# Kink rule for hydroxide volatility across oxide phases

At fixed temperature and fixed steam partial pressure, the logarithm of the equilibrium pressure of a monomeric hydroxide over a metal and its oxides is a continuous, concave function of $\log p_{\mathrm{O_2}}$. At each boundary between two solids, crossed towards higher oxygen pressure, its slope drops by half the increase in the O/M ratio of the solid. I derive this from five premises, which are its range of validity.

## 1. Premises and conventions

1. The temperature $T$ is fixed and uniform. The solids and the gas are in chemical equilibrium, and so is the gas reaction $\mathrm{H_2}+\tfrac12\mathrm{O_2}\rightleftharpoons\mathrm{H_2O}$.
2. The gas is an ideal mixture. A species with partial pressure $p_i$ has the chemical potential $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$, where $R$ is the gas constant and $p^\circ$ is the standard pressure, 100 kPa.
3. The solids form a finite list of pure phases $\mathrm{MO}_{x_j}$ of fixed composition, free of hydrogen. The list includes the metal, with $x_0=0$. Their Gibbs energies contain no pressure, surface or strain term. Of several solids with the same composition I keep the one of lowest Gibbs energy, so the $x_j$ are distinct.
4. The gas is a reservoir that sets $p_{\mathrm{O_2}}$ and $p_{\mathrm{H_2O}}$. I vary the first and hold the second fixed, and the hydrogen pressure and the total pressure follow. Some solid is present throughout.
5. The volatile molecule is $\mathrm{MO}_q(\mathrm{OH})_h$, with one metal atom. It is a hydroxide for $q=0$ and an oxyhydroxide for $q>0$, and I call both hydroxides. Its partial pressure is $p$.

I set the standard chemical potentials of the metal, of $\mathrm{O_2}$ and of $\mathrm{H_2}$ to zero at the temperature $T$. Every other standard chemical potential is then a standard Gibbs energy of formation. I write $g_j$ for that of solid $j$ **per mole of metal atoms**, so that $g_0=0$. I write $g_{\mathrm w}$ for that of steam and $g_{\mathrm v}$ for that of the hydroxide vapour.

My variables are

$$
\lambda=\ln\frac{p_{\mathrm{O_2}}}{p^\circ},\qquad
w=\ln\frac{p_{\mathrm{H_2O}}}{p^\circ},\qquad
y=\ln\frac{p}{p^\circ}.
$$

A change to decimal logarithms divides both $y$ and $\lambda$ by $\ln 10$, so each slope $dy/d\lambda$ below is also the slope on a decimal log–log plot.

## 2. The pressure over one given solid

I form one molecule of the hydroxide from solid $j$, steam and oxygen. The metal balance requires one formula unit $\mathrm{MO}_{x_j}$. The solid contains no hydrogen, so the hydrogen balance requires $h/2$ molecules of water:

$$
\mathrm{MO}_{x_j}(\mathrm s)+\frac h2\,\mathrm{H_2O}+\nu_j\,\mathrm{O_2}\rightleftharpoons \mathrm{MO}_q(\mathrm{OH})_h(\mathrm g).
\tag{1}
$$

The oxygen balance reads $x_j+h/2+2\nu_j=q+h$. Solving it gives

$$
\nu_j=\frac{x_{\mathrm v}-x_j}{2},\qquad x_{\mathrm v}\equiv q+\frac h2 .
\tag{2}
$$

Here $x_{\mathrm v}$ is the O/M ratio left when all the hydrogen of the molecule is removed as water. A negative $\nu_j$ means that reaction (1) releases oxygen.

At equilibrium the chemical potentials of the two sides of (1), weighted by their coefficients, are equal. With premises 2 and 3 this condition is

$$
g_{\mathrm v}+RT\,y=g_j+\frac h2\,(g_{\mathrm w}+RT\,w)+\nu_j RT\,\lambda .
$$

I solve for $y$ and label the result by the solid:

$$
y_j(\lambda)=-\frac{g_{\mathrm v}-g_j-\frac h2 g_{\mathrm w}}{RT}+\frac h2\,w+\nu_j\lambda .
\tag{3}
$$

At fixed $T$ and $w$ this is a straight line of slope $\nu_j$. It is defined for every $\lambda$, whether or not solid $j$ is the equilibrium phase there.

To compare the solids, I insert (2) into (3) and collect the terms that depend on $j$:

$$
y_j(\lambda)=A+\frac{x_{\mathrm v}}{2}\lambda+\varphi_j(\lambda),
\tag{4}
$$

$$
A=\frac h2\,w-\frac{g_{\mathrm v}-\frac h2 g_{\mathrm w}}{RT},\qquad
\varphi_j(\lambda)=\frac{g_j}{RT}-\frac{x_j}{2}\lambda .
\tag{5}
$$

The first two terms of (4) are common to all solids. The last term contains no property of the molecule and does not depend on the steam pressure.

## 3. Which solid is present

I convert one mole of metal into solid $j$ with $x_j/2$ moles of $\mathrm{O_2}$ drawn from the reservoir, where oxygen has the chemical potential $RT\lambda$. The Gibbs energy of solid and reservoir together changes by

$$
g_j-\frac{x_j}{2}RT\lambda=RT\,\varphi_j(\lambda).
$$

If the metal is shared among the solids in fractions $f_j\ge0$ with $\sum_j f_j=1$, the change is $RT\sum_j f_j\varphi_j$. A weighted mean is at least as large as its smallest member, and it equals that member when all the weight lies on the smallest $\varphi_j$. The second law therefore selects the solid, or solids, that attain

$$
\varphi(\lambda)=\min_j\varphi_j(\lambda).
\tag{6}
$$

By (4), $y_j$ and $\varphi_j$ differ by a quantity that is the same for every $j$. The solid that minimises one also minimises the other, and the equilibrium hydroxide pressure is given by

$$
y(\lambda)=A+\frac{x_{\mathrm v}}{2}\lambda+\varphi(\lambda)=\min_j y_j(\lambda).
\tag{7}
$$

Thus the equilibrium solid is the one over which the hydroxide pressure is lowest, and the volatility curve is the lower envelope of the lines (3).

**Each solid occupies one interval.** Solid $j$ attains the minimum where $\varphi_j\le\varphi_k$ for every other $k$. Each of these inequalities is linear in $\lambda$ and defines a half-line. Their intersection is an interval, a single point or empty. I call it the field of the solid, and I call the solid stable if its field has nonzero length.

**The fields are ordered by oxygen content.** Let solid $i$ attain the minimum at $\lambda'$ and solid $k$ at $\lambda''>\lambda'$. Then

$$
\varphi_i(\lambda')\le\varphi_k(\lambda'),\qquad
\varphi_k(\lambda'')\le\varphi_i(\lambda'').
$$

I add these inequalities and insert (5). The Gibbs energies cancel and leave

$$
(x_k-x_i)(\lambda''-\lambda')\ge0 .
\tag{8}
$$

The O/M ratio of the equilibrium solid therefore cannot decrease as the oxygen pressure rises. Since the $x_j$ are distinct, it increases at every change of phase. For $\lambda\to-\infty$ the term $-x_j\lambda/2$ makes the metal the minimum in (6), and for $\lambda\to+\infty$ it makes the most oxygen-rich solid the minimum.

**Position of a boundary.** Two lines $\varphi_i$ and $\varphi_k$ with $x_k>x_i$ cross at

$$
\lambda_{ik}=\frac{2\,(g_k-g_i)}{RT\,(x_k-x_i)} .
\tag{9}
$$

This is the equilibrium condition of $\mathrm{MO}_{x_i}+\tfrac12(x_k-x_i)\,\mathrm{O_2}\rightleftharpoons\mathrm{MO}_{x_k}$. It contains neither $w$ nor $g_{\mathrm v}$. Using (9) to eliminate $g_k-g_i$ from the difference of two lines (4), I obtain

$$
y_k-y_i=\varphi_k-\varphi_i=-\frac{x_k-x_i}{2}\,(\lambda-\lambda_{ik}).
\tag{10}
$$

## 4. Continuity, concavity and the kink

I now number the stable solids $0,1,\dots,N$ in order of increasing $x$. Boundary $b$ separates solids $b-1$ and $b$. It lies at $\lambda_b\equiv\lambda_{b-1,b}$, and the O/M ratio rises across it by $\Delta x_b=x_b-x_{b-1}>0$.

**Continuity.** Inside a field, $y$ is a linear function. At $\lambda_b$ the limit from the left is $y_{b-1}(\lambda_b)$ and the limit from the right is $y_b(\lambda_b)$. Equation (10) makes their difference zero, so $y$ is continuous. Where two solids coexist, the hydroxide pressure is consequently independent of their proportions.

**Concavity.** I take any $\lambda'$ and $\lambda''$, a weight $0\le t\le1$, and the intermediate point $\bar\lambda=t\lambda'+(1-t)\lambda''$. Each $y_j$ is linear and, by (7), nowhere below $y$. Hence

$$
y_j(\bar\lambda)=t\,y_j(\lambda')+(1-t)\,y_j(\lambda'')\ge t\,y(\lambda')+(1-t)\,y(\lambda'').
$$

The right side does not depend on $j$, so the inequality survives taking the minimum over $j$ on the left:

$$
y(\bar\lambda)\ge t\,y(\lambda')+(1-t)\,y(\lambda'').
\tag{11}
$$

This is the definition of a concave function.

**The kink.** The slope is $\nu_{b-1}$ just below $\lambda_b$ and $\nu_b$ just above it. When I subtract the two values given by (2), $x_{\mathrm v}$ cancels:

$$
\boxed{\;
\left.\frac{\partial\log p}{\partial\log p_{\mathrm{O_2}}}\right|_{\lambda_b^+}
-\left.\frac{\partial\log p}{\partial\log p_{\mathrm{O_2}}}\right|_{\lambda_b^-}
=-\frac{\Delta x_b}{2}\;}
\tag{12}
$$

Both derivatives are taken at fixed $T$ and $p_{\mathrm{H_2O}}$. The factor $1/2$ comes from the two atoms of the $\mathrm{O_2}$ molecule. Neither (9) nor (12) contains $q$, $h$ or $g_{\mathrm v}$, so all monomeric hydroxides of one metal have kinks of the same size at the same oxygen pressures.

**The whole curve.** In the field of solid $c$ I write $y=y_0+\sum_{b=1}^{c}(y_b-y_{b-1})$ and use (10) for each term. The boundaries with $b\le c$ are those that lie below $\lambda$, so one formula covers all fields:

$$
y(\lambda)=y_0(\lambda)-\frac12\sum_{b=1}^{N}\Delta x_b\,\max(0,\lambda-\lambda_b).
\tag{13}
$$

The slope drops add up to $x_N/2$, whatever solids lie between the metal and the highest oxide. By (2), the pressure rises with $p_{\mathrm{O_2}}$ over solids with $x_j<x_{\mathrm v}$, is constant over a solid with $x_j=x_{\mathrm v}$, and falls over solids with $x_j>x_{\mathrm v}$. A change of steam pressure enters through $A$ and shifts the entire curve vertically by $h/2$ times the change in $w$.

The kinks also determine the Gibbs energies of the stable solids. Equation (9) gives $g_b-g_{b-1}=\tfrac12RT\,\Delta x_b\lambda_b$, and summation from the metal gives

$$
g_c=\frac{RT}{2}\sum_{b=1}^{c}\Delta x_b\,\lambda_b .
\tag{14}
$$

## 5. When a suboxide adds a kink

I start from a list in which $i$ and $k$ are neighbouring stable solids, and I call its envelope $y_{\mathrm{old}}$. I add a candidate $s$ with $x_i<x_s<x_k$ and define

$$
\theta=\frac{x_s-x_i}{x_k-x_i},\qquad
\delta_s=(1-\theta)\,g_i+\theta\,g_k-g_s .
\tag{15}
$$

The quantity $\delta_s$ is the Gibbs energy needed to split $s$ into a mixture of $i$ and $k$ with the same overall composition. Since $(1-\theta)x_i+\theta x_k=x_s$, the terms in $\lambda$ cancel from the following combination:

$$
(1-\theta)\,y_i+\theta\,y_k-y_s=\frac{\delta_s}{RT}.
\tag{16}
$$

If $\delta_s\le0$, the line $y_s$ lies on or above a weighted mean of $y_i$ and $y_k$. That mean exceeds the smaller of the two everywhere except at $\lambda_{ik}$. The candidate then has no field of nonzero length and leaves the curve unchanged.

If $\delta_s>0$, I evaluate (16) at $\lambda_{ik}$, where $y_i=y_k=y_{\mathrm{old}}$. There the new line lies $\delta_s/RT$ below the old corner, so $s$ is stable in the enlarged list. The difference $D_s=y_{\mathrm{old}}-y_s$ has the slope $(x_s-x_{\mathrm{old}})/2$, where $x_{\mathrm{old}}$ is the O/M ratio of the equilibrium solid of the old list. By (8) this slope is positive below $\lambda_{ik}$ and negative above it, so $D_s$ has its maximum at the old corner.

Following $D_s$ down to zero on each side, I find the new boundaries

$$
\lambda_{is}=\lambda_{ik}-\frac{2\delta_s}{RT\,(x_s-x_i)},\qquad
\lambda_{sk}=\lambda_{ik}+\frac{2\delta_s}{RT\,(x_k-x_s)},
\tag{17}
$$

provided that they fall within the old fields of $i$ and $k$. The old kink has then split into two, of sizes $(x_s-x_i)/2$ and $(x_k-x_s)/2$, whose sum is the old size.

If several candidates with $\delta_s>0$ are added between the same pair, the curve is lowered at each $\lambda$ by the largest of the $D_s$, or by zero if all are negative. Every $D_s$ peaks at $\lambda_{ik}$. Omitting these solids therefore overestimates the pressure by a factor whose greatest value is

$$
\max_\lambda\frac{p_{\mathrm{old}}}{p}=\exp\frac{\max_s\delta_s}{RT}.
\tag{18}
$$

To test a whole list at once, I order it by $x$ and compute the crossings (9) of consecutive members. Suppose that they increase along the list, and take $\lambda$ between crossings $c$ and $c+1$. By (10), the sequence $\varphi_0,\varphi_1,\dots$ then falls up to index $c$ and rises after it. Increasing crossings thus prove that every member of the list is stable.

## 6. Changing one premise at a time

**Other paths in the gas.** With $\eta=\ln(p_{\mathrm{H_2}}/p^\circ)$, the water equilibrium of premise 1 reads $g_{\mathrm w}+RTw=RT\eta+\tfrac12RT\lambda$, or

$$
\eta=w+\frac{g_{\mathrm w}}{RT}-\frac{\lambda}{2}.
\tag{19}
$$

At fixed steam pressure this gives $dy/d\eta=-2\nu_j=x_j-x_{\mathrm v}$. Plotted against the hydrogen pressure, the kinks therefore have the size $\Delta x_b$.

If I instead let $w$ vary as a differentiable function of $\lambda$, equation (3) gives the slope $\nu_j+\tfrac h2\,dw/d\lambda$. The added term is the same on both sides of a boundary, so (12) still holds. Concavity persists if $w(\lambda)$ is concave, because a sum of concave functions is concave. At fixed hydrogen pressure, (19) gives $dw/d\lambda=1/2$, and every slope increases by $h/4$.

At a fixed sum $P=p_{\mathrm{H_2}}+p_{\mathrm{H_2O}}$, equation (19) gives

$$
w=\ln\frac{P}{p^\circ}-\ln\!\left(1+e^{\,g_{\mathrm w}/RT-\lambda/2}\right),\qquad
\frac{dw}{d\lambda}=\frac r2,\qquad
\frac{d^2w}{d\lambda^2}=-\frac{r(1-r)}{4},
$$

where $r=p_{\mathrm{H_2}}/P$ lies between zero and one. The segments are now curved, while the concavity and the kinks are preserved.

**Several metal atoms.** A molecule $\mathrm M_m\mathrm O_q(\mathrm{OH})_h$ consumes $m$ formula units of solid in (1). The oxygen coefficient becomes $(q+h/2-mx_j)/2$, and $m\varphi_j$ replaces $\varphi_j$ in (4). The curve remains continuous and concave, and the slope drops by $m\,\Delta x_b/2$. The size of a kink between known solids thus gives the number of metal atoms in the molecule.

**A range of homogeneity.** Let one solid have a continuous range of $x$, with a Gibbs energy $g(x)$ per mole of metal and $g''(x)>0$. The minimum in (6) then extends over $x$ as well. It remains a minimum of straight lines, so the proof of (11) is unchanged. Inside the range the minimum requires $g'(x)=RT\lambda/2$, whence $dx/d\lambda=RT/(2g'')$. In the derivative of $\varphi=g(x)/RT-x\lambda/2$, the terms proportional to $dx/d\lambda$ cancel by the same condition, and I get

$$
\frac{dy}{d\lambda}=\frac{x_{\mathrm v}-x(\lambda)}{2},\qquad
\frac{d^2y}{d\lambda^2}=-\frac{RT}{4\,g''(x)}<0 .
\tag{20}
$$

Rule (12) then holds with $\Delta x_b$ equal to the difference between the two coexisting compositions.

## 7. Illustration: WO₂(OH)₂ over a model tungsten–oxygen system

For $\mathrm{WO_2(OH)_2}$ I have $q=2$ and $h=2$, so $x_{\mathrm v}=3$. Reaction (1) becomes

$$
\mathrm{WO}_x(\mathrm s)+\mathrm{H_2O}+\frac{3-x}{2}\,\mathrm{O_2}\rightleftharpoons\mathrm{WO_2(OH)_2}(\mathrm g).
$$

I set the temperature to 1000 K and the steam pressure to 10 kPa. The list of solids and all Gibbs energies are assumed parameters, so the phase sequence and the pressures that follow belong to the model. I assume −190 kJ/mol for $g_{\mathrm w}$, −670 kJ/mol for $g_{\mathrm v}$, and the following solids.

| Solid | $x_j$ | Assumed $g_j$ (kJ per mol W) | Slope $\nu_j$ |
|---|---|---|---|
| $\mathrm W$ | 0 | 0 (reference) | 3/2 |
| $\mathrm{W_3O}$ | 1/3 | −50 | 4/3 |
| $\mathrm{WO_2}$ | 2 | −400 | 1/2 |
| $\mathrm{W_{18}O_{49}}$ | 49/18 | −535 | 5/36 |
| $\mathrm{W_{20}O_{58}}$ | 29/10 | −565 | 1/20 |
| $\mathrm{WO_3}$ | 3 | −580 | 0 |

I first test $\mathrm{W_3O}$ against $\mathrm W$ and $\mathrm{WO_2}$. Equation (15) gives $\theta=1/6$ and a value of −16.7 kJ/mol for $\delta_s$. This is negative, so $\mathrm{W_3O}$ has no field in the model and adds no kink.

For the other five solids I compute the crossings from (9), the hydrogen pressures from (19), the hydroxide pressures from (13) and the slope drops from (12).

| Boundary | $\log_{10}(p_{\mathrm{O_2}}/p^\circ)$ | $p_{\mathrm{H_2}}$ (kPa) | $p$ (Pa) | Slope drop |
|---|---|---|---|---|
| $\mathrm W$ / $\mathrm{WO_2}$ | -20.89 | 33.3 | 0.00539 | 1 |
| $\mathrm{WO_2}$ / $\mathrm{W_{18}O_{49}}$ | -19.53 | 6.91 | 0.0260 | 13/36 |
| $\mathrm{W_{18}O_{49}}$ / $\mathrm{W_{20}O_{58}}$ | -17.63 | 0.776 | 0.0477 | 4/45 |
| $\mathrm{W_{20}O_{58}}$ / $\mathrm{WO_3}$ | -15.67 | 0.0814 | 0.0598 | 1/20 |

The crossings increase down the table, so all five solids are stable in the model. The four drops add up to $3/2$, which is half the O/W ratio of $\mathrm{WO_3}$.

As a check that does not use (12), I take the minimum of all six lines (3) numerically and form difference quotients on the two sides of each boundary. The slope falls by 1.0000, 0.3611, 0.0889 and 0.0500, in agreement with the last column.

Over $\mathrm{WO_3}$ the reaction uses no oxygen, and (3) reduces to

$$
p=p_{\mathrm{H_2O}}\exp\!\left(-\frac{g_{\mathrm v}-g_{\mathrm{WO_3}}-g_{\mathrm w}}{RT}\right).
$$

The reaction Gibbs energy in the exponent is 100 kJ/mol, and the pressure is 0.0598 Pa. No slope of the curve is negative, so this plateau is the highest hydroxide pressure of the model at the chosen temperature and steam pressure. It exceeds the pressure at the $\mathrm W$ / $\mathrm{WO_2}$ boundary by a factor of 11.1.

Finally I remove the two stable suboxides from the list. The lines of $\mathrm{WO_2}$ and $\mathrm{WO_3}$ then meet in a single kink of size $1/2$, where $\log_{10}(p_{\mathrm{O_2}}/p^\circ)$ equals -18.80. Relative to this pair, $\delta_s$ is 5 kJ/mol for $\mathrm{W_{18}O_{49}}$ and 3 kJ/mol for $\mathrm{W_{20}O_{58}}$. The first is the larger, and by (18) the shortened list overestimates the pressure by at most a factor of 1.82. At the single kink it gives 0.0598 Pa, against 0.0328 Pa for the full list. Restoring the suboxides replaces that kink by three whose sizes have the same sum, $13/36+4/45+1/20=1/2$.

To show this splitting of the kink, I plot the lower envelope (7) for the full and the shortened list at 1000 K and a steam pressure of 10 kPa. The points mark the four boundaries of the table, in order from left to right, at which the slope of the full curve falls in steps from $3/2$ over $\mathrm W$ to zero over $\mathrm{WO_3}$. The two curves differ only in the fields of $\mathrm{W_{18}O_{49}}$ and $\mathrm{W_{20}O_{58}}$, and their ratio reaches its greatest value, 1.82, at the vertical line, where the shortened list passes directly from $\mathrm{WO_2}$ to $\mathrm{WO_3}$.

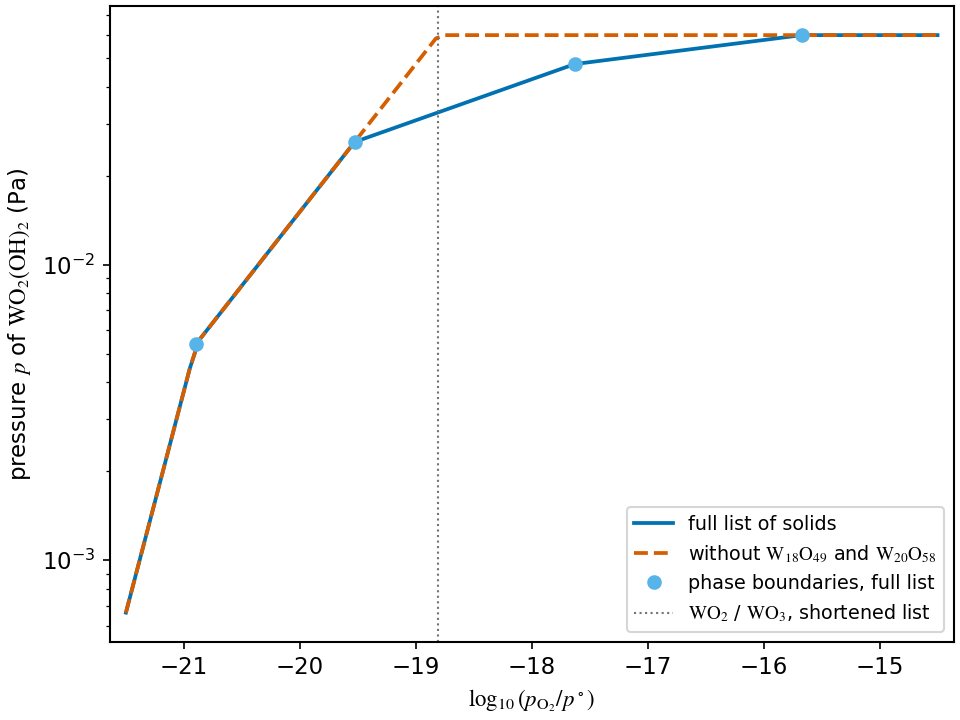

